# The Bochkov–Kuzovlev equality for exclusive work: margin comments

**The line annotated.** For $H(z,t)=H_0(z)-X(t)A(z)$ and a canonical start in $H_0$,

$$W_0=\int_0^\tau X\,\dot A\,dt=H_0(z_\tau)-H_0(z_0),\qquad \big\langle e^{-\beta W_0}\big\rangle=1 .$$

Each comment below opens with the part of this line, or of its consequences, that it fills in.

## 1. "For $H=H_0-XA$": what is being assumed

The point $z=(q,p)$ collects $f$ coordinates and $f$ momenta, and the motion is classical. The functions $H_0$ and $A$ are smooth and have no explicit time dependence. The force $X(t)$ is prescribed in advance. It is piecewise smooth and may have finite jumps.

During $0\le t\le\tau$ the system exchanges energy with the source of $X$ alone, so Hamilton's equations hold without friction or noise. Every trajectory is assumed to exist over the whole interval, forwards and backwards. Work is counted positive when it is done on the system.

The start is drawn from

$$\rho_0(z)=\frac{e^{-\beta H_0(z)}}{Z_0},\qquad Z_0=\int e^{-\beta H_0(z)}\,dz<\infty,\qquad \beta=\frac1{k_BT}.$$

Here $T$ is the temperature of the preparation. No temperature is assigned to the system at later times.

## 2. "$\int X\dot A\,dt=H_0(z_\tau)-H_0(z_0)$": why the two forms agree

With the bracket $\{f,g\}=\sum_i(\partial_{q_i}f\,\partial_{p_i}g-\partial_{p_i}f\,\partial_{q_i}g)$, a function without explicit time dependence obeys $\dot f=\{f,H\}$. Apply this to $A$ and to $H_0$:

$$\dot A=\{A,H_0\}-X\{A,A\}=\{A,H_0\},$$

$$\dot H_0=\{H_0,H_0\}-X\{H_0,A\}=X\{A,H_0\}=X\dot A .$$

The first line uses $\{A,A\}=0$, the second the antisymmetry of the bracket. A finite jump of $X$ makes $\dot z$ jump but leaves $z$ continuous. Hence $H_0(z_t)$ is continuous and piecewise differentiable, and integration over $[0,\tau]$ gives the stated difference with no extra term from the jumps.

This work is called exclusive because the coupling energy $-XA$ is left out of the energy whose change is recorded.

## 3. "Change variables from $z_0$ to $z_\tau$": why the Jacobian is one

Let $M_t=\partial z_t/\partial z_0$ be the matrix of derivatives of the flow, and write the equations of motion as $\dot z=v(z,t)$. Differentiating them with respect to $z_0$ gives $\dot M_t=(\partial v/\partial z)M_t$, with $M_0$ the unit matrix. Jacobi's formula for the derivative of a determinant then yields

$$\frac{d}{dt}\ln\det M_t=\operatorname{tr}\frac{\partial v}{\partial z}
=\sum_i\left(\frac{\partial^2H}{\partial q_i\partial p_i}-\frac{\partial^2H}{\partial p_i\partial q_i}\right)=0 .$$

The time enters $H$ as a parameter, so its presence does not disturb the cancellation. Since $M_t$ is continuous across jumps of $X$, $\det M_\tau=1$ and $dz_\tau=dz_0$.

The change of variables also needs the right domain. Any point $z_\tau$ can be carried back to a start $z_0$, because backward trajectories exist by premise. Uniqueness of solutions makes this start unique. The flow therefore maps the whole phase space one-to-one onto itself, and the new integral runs over the whole phase space too.

## 4. "$\langle e^{-\beta W_0}\rangle=1$": the average written out

The average is over starts, since each $z_0$ fixes its trajectory and its work:

$$\begin{aligned}
\big\langle e^{-\beta W_0}\big\rangle
&=\frac1{Z_0}\int dz_0\;e^{-\beta H_0(z_0)}\,e^{-\beta[H_0(z_\tau)-H_0(z_0)]}\\
&=\frac1{Z_0}\int dz_0\;e^{-\beta H_0(z_\tau)}\\
&=\frac1{Z_0}\int dz_\tau\;e^{-\beta H_0(z_\tau)}=1 .
\end{aligned}$$

The first step inserts comment 2, the second cancels the initial weight, and the third uses comment 3. The last integral is $Z_0$ because the same function $H_0$ stands at both ends. That is why no free-energy difference appears, even if $X(\tau)\neq0$. Nothing in the argument requires $z_\tau$ to be canonically distributed.

Convexity of the exponential (Jensen's inequality) gives $e^{-\beta\langle W_0\rangle}\le\langle e^{-\beta W_0}\rangle=1$. So $\langle W_0\rangle\ge0$ whenever this mean exists.

## 5. "Inclusive work": where the boundary term goes

The inclusive work records the change of the full $H$. Since $dH/dt=\partial H/\partial t=-\dot XA$ along a trajectory,

$$W=-\int_0^\tau\dot X A\,dt=H(z_\tau,\tau)-H(z_0,0)=W_0-X(\tau)A(z_\tau)+X(0)A(z_0).$$

At a jump $\Delta X$ the integral contributes $-A\,\Delta X$, which is well defined because $A$ is continuous in time. For a field stepped on at the start, $X(0)=0$ denotes the value before the step, and the step belongs to the interval. Then

$$W=W_0-X(\tau)A(z_\tau).$$

Repeating comment 4 with this $W$ leaves the full final Hamiltonian in the exponent:

$$\big\langle e^{-\beta W}\big\rangle=\frac1{Z_0}\int dz_\tau\,e^{-\beta[H_0(z_\tau)-X(\tau)A(z_\tau)]}=\frac{Z(X(\tau))}{Z_0}=e^{-\beta\Delta F}.$$

Here $Z(X)=\int e^{-\beta(H_0-XA)}dz$ is assumed finite, and $\Delta F=-k_BT\ln[Z(X(\tau))/Z_0]$. On each trajectory the two works differ by $X(\tau)A(z_\tau)$. If $X(\tau)=0$, they coincide, and so do the two equalities.

## 6. "Dipoles in a switched-on field": the premises made concrete

Take a rigid linear rotor with moment of inertia $I$ and dipole moment $\mu$, as a classical model of an HCl dipole. A uniform field along the polar axis is stepped from 0 to $E$ at $t=0$ and held until $\tau$. With $u=\cos\theta$,

$$H_0=\frac1{2I}\left(p_\theta^2+\frac{p_\varphi^2}{\sin^2\theta}\right),\qquad A=\mu u,\qquad X=E .$$

The poles, where these coordinates fail, do no harm. The momentum $p_\varphi$ is conserved, and a trajectory with $p_\varphi\ne0$ cannot reach a pole at finite energy. The starts with $p_\varphi=0$ have zero measure.

Because $X$ is constant after the step, the works per dipole are

$$w_0=\mu E(u_\tau-u_0),\qquad w=w_0-\mu Eu_\tau=-\mu Eu_0 .$$

The substitution $p_\varphi=\pi_\varphi\sin\theta$ turns the phase-space measure into $\sin\theta\,d\theta\,d\varphi\,dp_\theta\,d\pi_\varphi$, and $H_0$ into $(p_\theta^2+\pi_\varphi^2)/2I$. Initial directions are therefore uniform on the sphere and independent of the momenta. With $a=\beta\mu E$,

$$\langle w\rangle=0,\qquad \langle e^{-\beta w}\rangle=\frac12\int_{-1}^{1}e^{au}\,du=\frac{\sinh a}{a},\qquad \langle e^{-\beta w_0}\rangle=1 .$$

## 7. "The mean work follows from the fluctuations": the expansion

Since $|\beta w_0|\le2a$, the exponential may be expanded under the average. The equality $\langle e^{-\beta w_0}\rangle=1$ then reads

$$\langle w_0\rangle=\frac\beta2\langle w_0^2\rangle+O(E^3).$$

As $w_0^2$ already carries $E^2$, its leading term may be computed on field-free trajectories. There the unit vector $\mathbf n$ along the dipole turns on a great circle at constant angular speed $\omega$, so $|\mathbf n_\tau-\mathbf n_0|^2=2(1-\cos\omega\tau)$. By isotropy one component contributes a third of this:

$$\langle(u_\tau-u_0)^2\rangle_{E=0}=\frac23\big(1-\langle\cos\omega\tau\rangle\big).$$

The two Gaussian momenta give $\omega$ the density $\beta I\omega\,e^{-\beta I\omega^2/2}$. With $x=\omega\sqrt{\beta I}$ and $s=\tau/\sqrt{\beta I}$, integration by parts gives

$$g(s)\equiv1-\langle\cos\omega\tau\rangle=\int_0^\infty xe^{-x^2/2}(1-\cos xs)\,dx=s\int_0^\infty e^{-x^2/2}\sin(xs)\,dx .$$

Hence, to leading order in $E$,

$$\langle w_0\rangle=\frac{k_BT\,a^2}{3}\,g(s).$$

## 8. "The same mean from the equations of motion": an independent check

On the unit sphere, $\ddot{\mathbf n}=-|\dot{\mathbf n}|^2\mathbf n+(\mu E/I)(\hat{\mathbf z}-u\mathbf n)$. Conservation of $H$ after the step gives $|\dot{\mathbf n}|^2=\omega^2+(2\mu E/I)(u-u_0)$, where $\omega$ is now the initial angular speed. The polar component becomes

$$\ddot u+\omega^2u=\frac{\mu E}{I}\,(1+2u_0u-3u^2).$$

To first order in $E$, the right side is evaluated on the free motion. Its average over initial directions uses $\langle u_0u\rangle=\tfrac13\cos\omega t$ and $\langle u^2\rangle=\tfrac13$, and equals $(\mu E/I)\tfrac23\cos\omega t$. The free part of $u$ averages to zero, so at fixed $\omega$

$$\langle u_\tau\rangle_\omega=\frac{2\mu E}{3I}\int_0^\tau\frac{\sin\omega(\tau-t)}{\omega}\cos\omega t\,dt=\frac{\mu E}{I}\,\frac{\tau\sin\omega\tau}{3\omega}.$$

Averaging over $\omega$ yields $\langle u_\tau\rangle=a\,g(s)/3$. Since $\langle u_0\rangle=0$, multiplication by $\mu E$ reproduces the mean work of comment 7, including its factor and sign.

## 9. "With numbers": a model ensemble of HCl dipoles

Consider 10⁷ independent model dipoles at 300 K. The field is stepped to 10⁶ V/m and the works are read after 0.1 ps. The atomic masses are 1.008 amu and 34.97 amu. The dipole moment of 1 D and the bond length of 0.13 nm are assumed, so the results belong to the model. With $I=d^2m_{\rm H}m_{\rm Cl}/(m_{\rm H}+m_{\rm Cl})$, where $d$ is the bond length, the parameters are $a=$ 8.05 × 10⁻⁴, $s=$ 1.23 and $g(s)=$ 0.936.

For independent dipoles the works add and the exponential averages multiply. With $N$ the number of dipoles:

| Quantity for the ensemble | Exclusive work $W_0$ | Inclusive work $W$ |
|---|---|---|
| Mean, in units of $k_BT$ | 2.02 (leading order in $E$) | 0 |
| Exponential average | $1^N=1$ | $(\sinh a/a)^N=$ 2.95 |

The free-energy change is $\Delta F=-Nk_BT\ln(\sinh a/a)$, which is −1.08 in units of $k_BT$. To leading order in $E$, the standard deviation of $W_0$ is $k_BT\,a\sqrt{2Ng(s)/3}$, or 2.01 in the same units. The positive mean of $W_0$ and its spread coexist with an exponential average of one, while the exponential average of $W$ on the same trajectories gives $e^{-\beta\Delta F}$.

The mean exclusive work rises from zero to a maximum above $Na^2k_BT/3$ and then falls back towards that level, and the reading at 0.1 ps lies on the rising part. Plotted is the leading-order $\langle W_0\rangle$ in units of $k_BT$ against the time $\tau$ at which the works are read. The ensemble of 10⁷ dipoles, the temperature of 300 K, the field of 10⁶ V/m and the molecular parameters are held fixed.

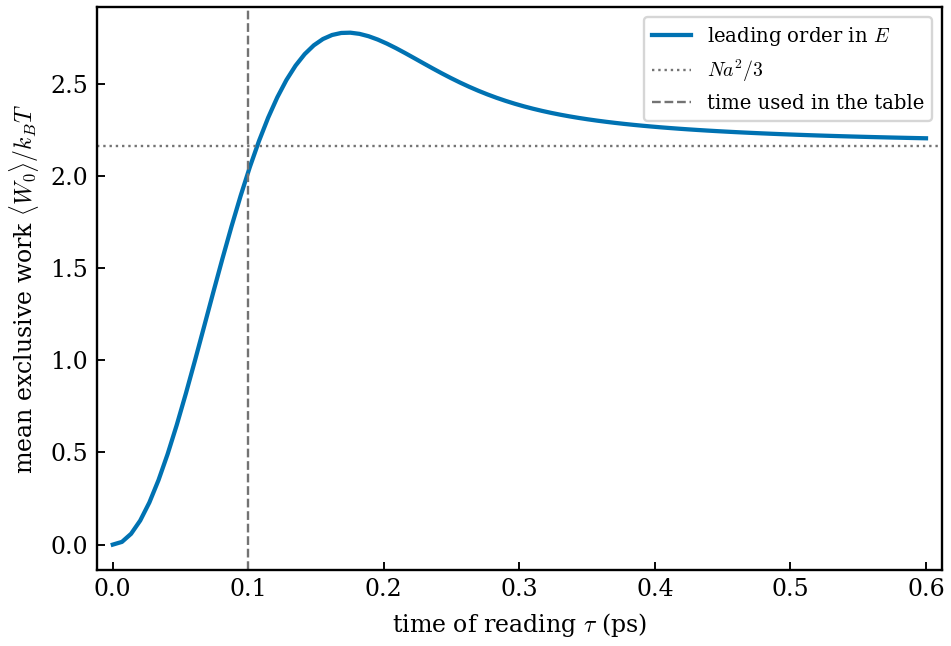

